# Site-dependent noise of bilinear demosaicing

## 1. Premises and conventions

I want the variance and covariance of the three colour planes that bilinear interpolation makes from a noisy Bayer frame. I label the sites by integer pairs $p=(m,n)$, with column $m$ and row $n$, and measure lengths in pixel pitches. Red sites R have $m$ and $n$ even, and blue sites B have both odd. The green sites are $\mathrm{G_r}$ (odd $m$, even $n$, in the red rows) and $\mathrm{G_b}$ (even $m$, odd $n$, in the blue rows). I call a site native to a channel if it carries that channel's filter.

The mask $M_c(p)$ of channel $c$ equals 1 at its native sites and 0 elsewhere:

$$M_R=\frac{[1+(-1)^m][1+(-1)^n]}{4},\qquad M_B=\frac{[1-(-1)^m][1-(-1)^n]}{4},\qquad M_G=\frac{1-(-1)^{m+n}}{2}.\tag{1}$$

I need two kinds of average. The expectation $\mathrm E$ runs over repeated frames at a fixed site. An overbar denotes the site average, the mean over the four sites of a $2\times2$ cell. The site average of a mask is the sampling fraction $f_c=\overline{M_c}$, so $f_G=1/2$ and $f_R=f_B=1/4$.

My premises are these.

**P1. Raw noise.** The raw value is $x(p)=\mu(p)+\varepsilon(p)$. The part $\mu$ is the same in every frame and contains the black level, the mean signal and any fixed offsets. The noise terms $\varepsilon(p)$ have zero mean, are independent from site to site and from frame to frame, and share one variance $v$. Within a frame, therefore,

$$\mathrm E[\varepsilon(p)\,\varepsilon(q)]=v\,\delta_{pq}.\tag{2}$$

I assume no particular distribution.

**P2. Processing.** Each channel is interpolated bilinearly from its own samples. No colour-dependent gain precedes the interpolation, and the output is neither rounded nor clipped.

**P3. Interior sites.** Every site I consider has all the neighbours that the interpolation calls for, so I may treat the lattice as unbounded.

## 2. The interpolation as a masked convolution

On a square with corner values $x_{00},x_{10},x_{01},x_{11}$ and local coordinates $0\le s,t\le1$, the bilinear interpolant is

$$(1-s)(1-t)\,x_{00}+s(1-t)\,x_{10}+(1-s)t\,x_{01}+st\,x_{11}.$$

At a corner it returns the corner value. At the midpoint of an edge it gives weight $1/2$ to each end of that edge. At the centre it gives weight $1/4$ to each corner.

The red samples form a square lattice of spacing 2. A $\mathrm{G_r}$ site is the midpoint of a horizontal edge of this lattice, a $\mathrm{G_b}$ site is the midpoint of a vertical edge, and a B site is the centre of a square. The red output is thus a copy at R, a mean of two samples at either green site, and a mean of four at B. The blue lattice is the red one shifted by $(1,1)$, so blue follows the same rule with the parities exchanged.

The green samples form a square lattice of spacing $\sqrt2$ whose axes lie along the diagonals. Each R or B site is the centre of one of its squares. The green output is a copy at green sites and the mean of the four nearest neighbours elsewhere.

I collect these rules in one expression for the output plane $y_c$,

$$y_c(p)=\sum_q h_c(p-q)\,M_c(q)\,x(q),\tag{3}$$

with the kernels, centred on zero displacement,

$$h_G=\frac14\begin{pmatrix}0&1&0\\1&4&1\\0&1&0\end{pmatrix},\qquad h_R=h_B=\frac14\begin{pmatrix}1&2&1\\2&4&2\\1&2&1\end{pmatrix}.\tag{4}$$

To confirm (3), I centre each kernel on each kind of site. On an R site the red kernel meets one red sample, with weight 1. On a green site it meets two, with weight $1/2$ each, and on a B site four, with weight $1/4$ each. The green kernel on a green site meets the central sample, while its four arms fall on masked sites. On an R or B site its centre is masked and all four arms meet green samples.

In each case the active weights add to one, so a uniform level passes unchanged. The full kernels sum to 2 for green and 4 for red and blue, which I write as

$$\sum_u h_c(u)=\frac1{f_c}.\tag{5}$$

The red kernel factorises as $h_R(m,n)=\tau(m)\,\tau(n)$, where $\tau(0)=1$, $\tau(\pm1)=1/2$, and $\tau$ vanishes otherwise.

## 3. Variance at each site

Equation (3) is linear, so the fluctuation of $y_c$ about its expectation is (3) with $\varepsilon$ in place of $x$. I multiply two such fluctuations and take the expectation:

$$\mathrm{Cov}[y_c(p),y_{c'}(p')]=\sum_{q,q'}h_c(p-q)\,h_{c'}(p'-q')\,M_c(q)\,M_{c'}(q')\,\mathrm E[\varepsilon(q)\varepsilon(q')].$$

By (2), the terms with $q\ne q'$ vanish. The remaining terms contain $M_c(q)M_{c'}(q)$. For different channels this product is zero, since no site carries two filters, so different colour planes are uncorrelated at every separation. Within one channel $M_c^2=M_c$, and the covariance is

$$C_c(p,p')=v\sum_q M_c(q)\,h_c(p-q)\,h_c(p'-q).\tag{6}$$

Setting $p'=p$ gives the variance,

$$V_c(p)=v\sum_q M_c(q)\,h_c(p-q)^2.\tag{7}$$

An output that is the mean of $j$ samples has $j$ weights equal to $1/j$, so its variance is $v\cdot j/j^2=v/j$. With the counts from Section 2, I obtain:

| Site | $V_R$ | $V_G$ | $V_B$ |
|---|---|---|---|
| R | $v$ | $v/4$ | $v/4$ |
| $\mathrm{G_r}$ | $v/2$ | $v$ | $v/2$ |
| $\mathrm{G_b}$ | $v/2$ | $v$ | $v/2$ |
| B | $v/4$ | $v/4$ | $v$ |

Each kind of site occurs once per cell, so the site averages are the column means:

$$\boxed{\;\overline{V_G}=\frac v4\left(\frac14+1+1+\frac14\right)=\frac{5v}{8},\qquad \overline{V_R}=\overline{V_B}=\frac v4\left(1+\frac12+\frac12+\frac14\right)=\frac{9v}{16}.\;}\tag{8}$$

Both lie below the raw variance. I call the ratio $v/\overline{V_c}$ the apparent gain; it is $8/5$ for green and $16/9$ for red and blue. No individual site has the variance (8), since the table contains neither $5v/8$ nor $9v/16$.

## 4. The periodic pattern

The green variance takes two values according to the parity of $m+n$. Their mean is $5v/8$ and half their difference is $3v/8$, so

$$V_G(m,n)=\frac v8\left[5-3(-1)^{m+n}\right].\tag{9}$$

For red, both the mask and the kernel factorise, and (7) becomes a product of two one-dimensional sums. Each sum is 1 at an even coordinate and $1/4+1/4=1/2$ at an odd one. For the column coordinate I can write this as $[3+(-1)^m]/4$, and likewise for the row. Hence

$$V_R(m,n)=\frac v{16}\left[9+3(-1)^m+3(-1)^n+(-1)^{m+n}\right].\tag{10}$$

For blue, the shift by $(1,1)$ reverses the signs of the two middle terms. The alternating terms have zero site average, and the constant terms reproduce (8).

The green variance is a checkerboard. The red and blue variances contain column stripes, row stripes and a checkerboard. In each plane the largest variance is four times the smallest, so the standard deviation changes by a factor of 2 within a cell.

Subtracting a fixed offset frame changes $\mu$, which does not appear in (7), and so leaves the pattern in place. Averaging $J$ frames replaces $v$ by $v/J$ at every site and leaves the ratios between sites unchanged.

I also want to know whether mixing the channels removes the pattern. Let $z=w_Ry_R+w_Gy_G+w_By_B$ with fixed real weights. The planes are uncorrelated, so their variances add with squared weights, and the table gives

$$\frac{V_z}{v}=\begin{cases}w_R^2+\tfrac14w_G^2+\tfrac14w_B^2&\text{at R},\\ \tfrac12w_R^2+w_G^2+\tfrac12w_B^2&\text{at green sites},\\ \tfrac14w_R^2+\tfrac14w_G^2+w_B^2&\text{at B}.\end{cases}$$

Equality of the first and third lines requires $w_R^2=w_B^2$. Equality with the second then requires $\tfrac54w_R^2+\tfrac14w_G^2=w_R^2+w_G^2$, that is, $w_R^2=3w_G^2$. Any other choice of weights leaves a periodic variance. The plain mean of the three planes, for example, has variance $v/6$ at R and B sites and $2v/9$ at green sites.

## 5. Spatial correlation

Equation (6) says that two outputs covary through the raw samples they share, each shared sample contributing $v$ times the product of its two weights.

A native green value and an adjacent interpolated green value share one sample, with weights 1 and $1/4$. Their covariance is $v/4$, and their correlation coefficient is $(v/4)/\sqrt{v\cdot v/4}=1/2$. Two diagonally adjacent interpolated green values share two samples, giving $2v/16=v/8$. Two diagonally adjacent native green values share none, giving zero. The same displacement thus yields different covariances at different sites. The output noise is not stationary, but its covariance is unchanged when both sites move by two columns or two rows, because the masks have that period.

To obtain a function of the lag $d=(d_m,d_n)$ alone, I average over sites. I set $p'=p+d$ and $u=p-q$ in (6):

$$C_c(p,p+d)=v\sum_u M_c(p-u)\,h_c(u)\,h_c(u+d).$$

The position $p$ now appears in the mask and nowhere else. For fixed $u$, as $p$ runs over a cell, $p-u$ runs over all four parity classes, and the mask averages to $f_c$. Therefore

$$\overline{C_c}(d)=f_c\,v\,A_c(d),\qquad A_c(d)=\sum_u h_c(u)\,h_c(u+d).\tag{11}$$

For green I overlay two copies of the kernel and add the products:

- At zero lag, $A_G=1+4/16=5/4$.
- At lag $(1,0)$, the centre of each copy meets an arm of the other, so $A_G=2\cdot\tfrac14=1/2$.
- At lag $(1,1)$, two pairs of arms meet, so $A_G=2/16=1/8$.
- At lag $(2,0)$, one pair of arms meets, so $A_G=1/16$.

Reflections and the exchange of the axes generate the equivalent lags. At all other lags the copies do not overlap.

For red and blue, the factorisation gives $A_R(d)=a(d_m)\,a(d_n)$, with $a(l)=\sum_j\tau(j)\,\tau(j+l)$. Its nonzero values are

$$a(0)=1+\tfrac14+\tfrac14=\tfrac32,\qquad a(\pm1)=\tfrac12+\tfrac12=1,\qquad a(\pm2)=\tfrac14.$$

I define the normalised site-averaged covariance as $\rho_c(d)=\overline{C_c}(d)/\overline{C_c}(0)$. It is a ratio of site averages, to be distinguished from the correlation coefficient of one particular pair of sites. Inserting the overlaps in (11), with blue equal to red, I find:

| Lag | Equivalent lags | $\overline{C_G}/v$ | $\rho_G$ | $\overline{C_R}/v$ | $\rho_R$ |
|---|---|---|---|---|---|
| $(0,0)$ | 1 | 5/8 | 1 | 9/16 | 1 |
| $(1,0)$ | 4 | 1/4 | 2/5 | 3/8 | 2/3 |
| $(1,1)$ | 4 | 1/16 | 1/10 | 1/4 | 4/9 |
| $(2,0)$ | 4 | 1/32 | 1/20 | 3/32 | 1/6 |
| $(2,1)$ | 8 | 0 | 0 | 1/16 | 1/9 |
| $(2,2)$ | 4 | 0 | 0 | 1/64 | 1/36 |

The first row recovers (8) by a second route. The green entry at $(1,1)$ is the mean of the two local values $v/8$ and 0 found above.

Summing (11) over all lags turns the double sum into the square of the kernel sum. With (5),

$$\sum_d\overline{C_c}(d)=f_c\,v\left[\sum_u h_c(u)\right]^2=\frac{v}{f_c}.\tag{12}$$

The total is $2v$ for green and $4v$ for red and blue. The variances (8) are the zero-lag parts of these totals, and the rest lies in positive covariances between different sites.

## 6. Noise spectrum and signal transfer

I define the site-averaged noise spectrum, with $k=(k_m,k_n)$ in radians per pitch and each component between $-\pi$ and $\pi$, as

$$S_c(k)=\sum_d\overline{C_c}(d)\,e^{-ik\cdot d}.$$

With this normalisation the mean of $S_c$ over the frequency square is $\overline{V_c}$, and uncorrelated noise of variance $v$ has the flat spectrum $v$.

Let $H_c(k)=\sum_u h_c(u)\,e^{-ik\cdot u}$. I insert (11) and write $e^{-ik\cdot d}=e^{-ik\cdot(u+d)}e^{ik\cdot u}$. The double sum separates into $H_c$ times its complex conjugate. The kernels are even, so $H_c$ is real, and

$$S_c(k)=f_c\,v\,H_c(k)^2,\tag{13}$$

$$H_G=1+\tfrac12(\cos k_m+\cos k_n),\qquad H_R=H_B=(1+\cos k_m)(1+\cos k_n).$$

Over a period, a cosine has mean zero and its square has mean $1/2$. The mean of $H_G^2$ is therefore $5/4$ and that of $H_R^2$ is $(3/2)^2$, which returns (8) once more. At zero frequency $S_G=2v$ and $S_R=4v$, in agreement with (12). The green spectrum vanishes at $(\pi,\pi)$, and the red and blue spectra vanish along the edges of the frequency square.

To judge the apparent gain, I send a signal through the same operation. Let the mean pattern in channel $c$ be $e^{ik\cdot p}$. Since $(-1)^m=e^{i\pi m}$, multiplication by the mask (1) produces a component at $k$ with amplitude $f_c$, together with replicas displaced by $\pi$ in one or both frequency components. Convolution multiplies each component by $H_c$ at its own frequency. The amplitude that emerges at the original frequency is therefore

$$T_c(k)=f_c\,H_c(k),$$

with $T_c(0)=1$ by (5). Wherever $T_c\neq0$, the noise spectrum referred to the input is

$$\frac{S_c(k)}{T_c(k)^2}=\frac{v}{f_c}.\tag{14}$$

For comparison I take the masked plane with no interpolation, which means replacing $h_c$ by a unit impulse. The same steps give $S_c=f_cv$ and $T_c=f_c$, and the ratio is again $v/f_c$. At each transmitted frequency, then, the interpolation scales signal power and noise power by the same factor and leaves their ratio unchanged.

## 7. Averages over a block

Let $Y_c$ be the mean of $y_c$ over a block of $L\times L$ sites, with $L$ even and at least 2. Its variance is $L^{-4}$ times the sum of $C_c(p,p')$ over all ordered pairs in the block.

The block can sit on the mosaic in four alignments. Reflecting it about its vertical centre line maps the block onto itself, leaves the kernels unchanged and, because $L$ is even, exchanges even and odd columns. The horizontal centre line does the same for the rows. All four alignments thus give the same variance. I may average over them, which replaces each covariance by its site average.

The block contains $(L-|d_m|)(L-|d_n|)$ ordered pairs with lag $d$, so

$$\mathrm{Var}\,Y_c=\frac1{L^4}\sum_d(L-|d_m|)(L-|d_n|)\,\overline{C_c}(d),\tag{15}$$

where the sum covers the lags of the table in Section 5. For green it is

$$v\left[\tfrac58L^2+L(L-1)+\tfrac14(L-1)^2+\tfrac18L(L-2)\right]=v\left[2L^2-\tfrac74L+\tfrac14\right].$$

For red and blue the sum is $v/4$ times the square of

$$\tfrac32L+2(L-1)+\tfrac12(L-2)=4L-3.$$

Dividing by $L^4$ gives

$$\mathrm{Var}\,Y_G=\frac{2v}{L^2}\left(1-\frac7{8L}+\frac1{8L^2}\right),\qquad \mathrm{Var}\,Y_R=\mathrm{Var}\,Y_B=\frac{4v}{L^2}\left(1-\frac3{4L}\right)^2.\tag{16}$$

The block holds $f_cL^2$ native samples, and their plain mean has variance $v/(f_cL^2)$. This is the prefactor in each expression of (16). By the Cauchy–Schwarz inequality, no weighted mean of those samples with weights adding to one has a smaller variance. The reduction expressed by the brackets is therefore owed to the samples outside the block that enter through its border sites. It disappears as $L\to\infty$.

If I treated the output values as independent, I would assign the block mean the variance $\overline{V_c}/L^2$. From (8) and (16), the true variance exceeds this by a factor that tends to

$$\frac{2}{5/8}=\frac{16}{5}\quad\text{(green)},\qquad \frac{4}{9/16}=\frac{64}{9}\quad\text{(red and blue)}.\tag{17}$$

Under P1 to P3, the fall of the site-averaged variance to $5v/8$ and $9v/16$ thus comes with a variance of period two and with positive spatial correlation. In the limit of a large block it gives no gain over averaging the native samples.

The plot below shows the variance (16) of the block mean against the block side $L$, divided by the variance $v/(f_cL^2)$ of the plain mean of the native samples, so that $v$ drops out; the curves are drawn continuously, but (16) applies at even $L$. Both ratios rise towards 1 as the border becomes a smaller part of the block, with red and blue staying below green. Treating the outputs as independent would instead give the constant ratios $5/16$ for green and $9/64$ for red and blue, which lie below the true values at every block size.

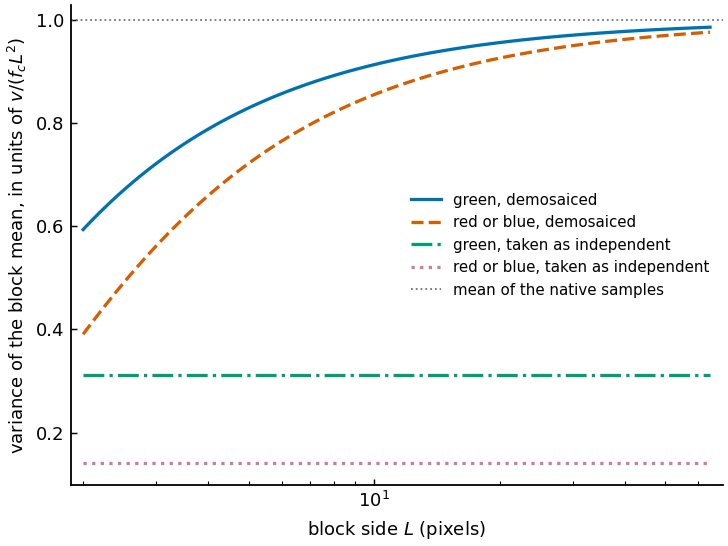

## 8. Numerical illustration: a dark frame of a 12-bit camera

I take a model of a 12-bit industrial Bayer camera, with output codes from 0 to 4095 digital numbers (DN), exposed in the dark for 0.2 s. Its assumed parameters, the same for all pixels, are:

- a conversion gain $K$ of 0.4 DN per electron;
- a read noise $\sigma_r$ of 8 electrons rms;
- a dark current of 100 electrons per second, with Poisson statistics;
- a black level of 100 DN.

I also assume a quantisation error uniform over one code, whose variance is $\int_{-1/2}^{1/2}s^2\,ds=1/12$ in $\mathrm{DN}^2$. I take the three noise sources as independent of each other and between pixels and frames. All the numbers below belong to this model.

The mean dark charge $N_d$ is 20 electrons, and its Poisson variance equals its mean. The independent variances add, so in $\mathrm{DN}^2$

$$v=K^2(\sigma_r^2+N_d)+\frac1{12}.\tag{18}$$

This gives a raw variance of 13.5 DN² and a raw standard deviation of 3.68 DN. The mean dark level is 108 DN, which is 29.4 raw standard deviations above code zero, and I treat the frame as unclipped.

To separate the noise from fixed offsets, I subtract two demosaiced dark frames. The part due to $\mu$ cancels, and the difference has zero mean and variance $2V_c(p)$. Half its mean square over a whole number of cells then has expectation $\overline{V_c}$, whatever the spatial correlation, because expectation is linear. Restricting the mean to one kind of site gives the corresponding $V_c(p)$ instead. The model values are:

| Quantity | Green | Red or blue |
|---|---|---|
| Standard deviation at native sites (DN) | 3.68 | 3.68 |
| Standard deviation at two-sample sites (DN) | no such sites | 2.60 |
| Standard deviation at four-sample sites (DN) | 1.84 | 1.84 |
| Site-averaged variance (DN²) | 8.45 | 7.61 |
| Square root of that variance (DN) | 2.91 | 2.76 |
| Apparent gain, $10\log_{10}(v/\overline{V_c})$ (dB) | 2.04 | 2.50 |
| Site-averaged covariance at lag $(1,0)$ (DN²) | 3.38 | 5.07 |

Suppose I mistook the site-averaged variance for $v$ and solved (18) for the read noise, with $K$ and $N_d$ known. I would obtain 5.68 electrons from green and 5.20 electrons from red or blue. Both are below the 8 electrons that I put in, and they differ between colours although every pixel has the same noise. Multiplying the green variance by $8/5$ and the red or blue variance by $16/9$ restores $v$, as does using the native sites alone.

Finally I average over a block of side 16 pixels. The standard deviation of the block mean is:

| Method | Green (DN) | Red or blue (DN) |
|---|---|---|
| Demosaiced plane, from (16) | 0.316 | 0.438 |
| Native samples in the block, $\sqrt{v/f_c}/L$ | 0.325 | 0.460 |
| Outputs wrongly taken as independent, $\sqrt{\overline{V_c}}/L$ | 0.182 | 0.172 |

The true standard deviation is 1.74 times the independent-output estimate in green and 2.54 times that estimate in red and blue. Relative to the native samples in the block, the demosaiced block mean gains 0.24 dB in green and 0.42 dB in red and blue, against the apparent single-pixel gains of 2.04 dB and 2.50 dB.